Argon is used to sputter a silicon target in an rf diode, and I want the energies with which Ar⁺ ions strike the target. The gas pressure is p = 5 Pa and the gas temperature is T = 400 K. The time-averaged sheath in front of the target has thickness L = 8 mm and voltage V = 400 V. For the charge-exchange cross-section I take an assumed constant value, σ = 4 × 10⁻¹⁹ m².

(a) What fraction of the ions crosses the sheath without a collision?
(b) What is the energy distribution at the target, and where is its continuous part smallest?
(c) What is the mean ion energy at impact?
(d) What fraction of the ions arrives with more than 100 eV?

Answer

Premises

• The ions move along the sheath normal in the time-averaged field. This field falls linearly from the target to zero at the sheath edge.
• Ions enter the sheath with zero energy. The flux is steady, and no ionisation occurs inside.
• Charge exchange is the sole collision process. The gas atoms are at rest, so each new ion starts from rest.

Let s be the distance from the target and q the elementary charge. Energies are written as x = E/(qV), so x runs from 0 to 1.

(a) Mean free path and unscattered ions

The gas density is

n = p/(k_B T) = (5 Pa)/[(1.381 × 10⁻²³ J/K)(400 K)] = 9.05 × 10²⁰ m⁻³.

The mean free path for charge exchange is

λ = 1/(nσ) = 2.76 mm.

The sheath thickness in mean free paths is therefore

a = L/λ = (8 mm)/(2.76 mm) = 2.90.

The probability of covering a path s without a collision obeys dP/ds = −P/λ with P(0) = 1, so P = exp(−s/λ). For the whole sheath this gives

P(L) = exp(−a) = 0.0552, or 5.52 %.

These ions arrive with the full energy qV = 400 eV, that is, at x = 1.

(b) The distribution

The field strength is F(s) = 2(V/L)(1 − s/L), whose integral over the sheath is V. An ion that starts from rest at s and has no further collision gains the energy

E = q ∫₀ˢ F(s′) ds′ = qV[1 − (1 − s/L)²].

Hence

x = 1 − (1 − s/L)², and s = L[1 − √(1 − x)].

Each charge exchange removes one ion and creates another at the same place. The ion flux Γ is therefore the same at every s, and Γ ds/λ ions are created per unit area and time between s and s + ds. A fraction exp(−s/λ) of them reaches the target without another collision. Divided by Γ, their contribution to the arriving ions is

f(x) dx = exp(−s/λ) ds/λ.

With ds/dx = L/[2√(1 − x)], this becomes

f(x) = (a/2)(1 − x)^(−1/2) exp{−a[1 − √(1 − x)]}, for 0 < x < 1,

plus the unscattered peak of weight exp(−a) at x = 1. This is the Davis–Vanderslice distribution. The continuous part integrates to 1 − exp(−a), so together with the peak the total is 1. Per unit energy, the density is f(x)/(qV).

To find the minimum, differentiate the logarithm:

d(ln f)/dx = 1/[2(1 − x)] − a/[2√(1 − x)].

This is negative while √(1 − x) > 1/a and positive beyond. Since a > 1 here, f has its minimum at

x_min = 1 − 1/a² = 0.881,

E_min = x_min qV = 352 eV.

Above E_min the density rises again and diverges at x = 1, with a finite integral. The rise comes from the weak field near the sheath edge: ions created over a wide range of s there fall into a narrow range of energy.

The density per unit energy, f(x)/(qV), is plotted against the impact energy E for p = 5 Pa, T = 400 K, L = 8 mm, V = 400 V and σ = 4 × 10⁻¹⁹ m². It falls from its value at E = 0 to the shallow minimum at E_min and then turns upward. The curve stops at 385 eV, short of the divergence and the unscattered peak at E = qV.

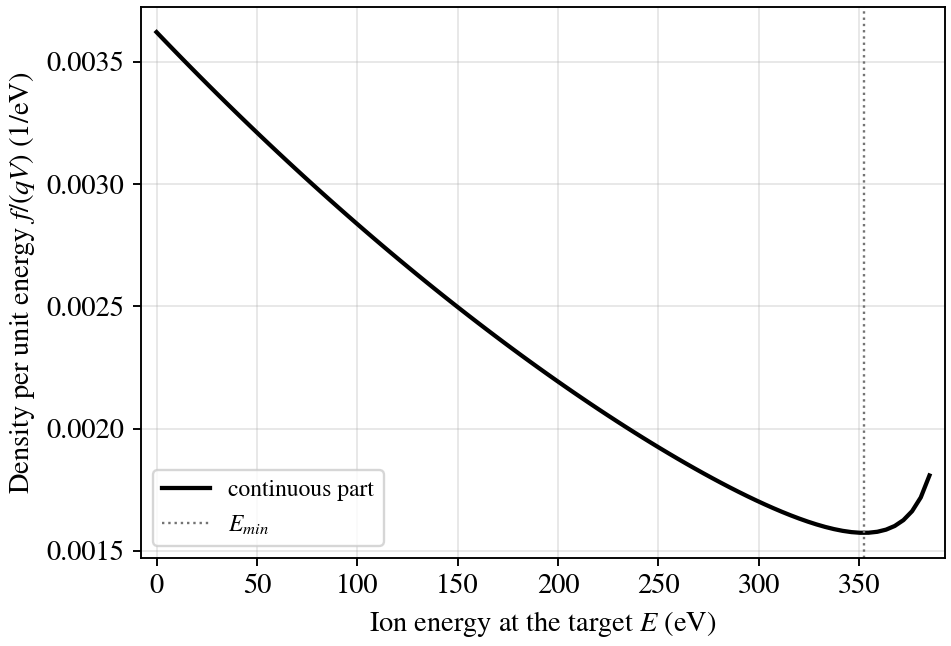

(c) Mean energy

Put u = s/L and include the peak:

⟨x⟩ = ∫₀¹ [1 − (1 − u)²] a exp(−au) du + exp(−a).

Integration by parts gives a boundary term −exp(−a), which cancels the peak term. What remains is

⟨x⟩ = ∫₀¹ 2(1 − u) exp(−au) du = (2/a²)[a − 1 + exp(−a)] = 0.465.

The mean impact energy is

⟨E⟩ = ⟨x⟩ qV = 0.465 × 400 eV = 186 eV.

(d) Ions above 100 eV

The threshold is x₁ = (100 eV)/(400 eV) = 0.250. Because x increases with s, an ion exceeds this energy if its last charge exchange took place farther from the target than

s₁ = L[1 − √(1 − x₁)] = 1.07 mm,

or if it had none. Both cases together mean that the arriving ion had no collision over the last stretch s₁. The fraction is therefore

P(E > 100 eV) = exp(−s₁/λ) = exp[−(1.07 mm)/(2.76 mm)] = 0.678, or 67.8 %.

Results for this model, with the assumed σ

• Unscattered ions: 5.52 %
• Minimum of the continuous part: 352 eV
• Mean impact energy: 186 eV
• Ions above 100 eV: 67.8 %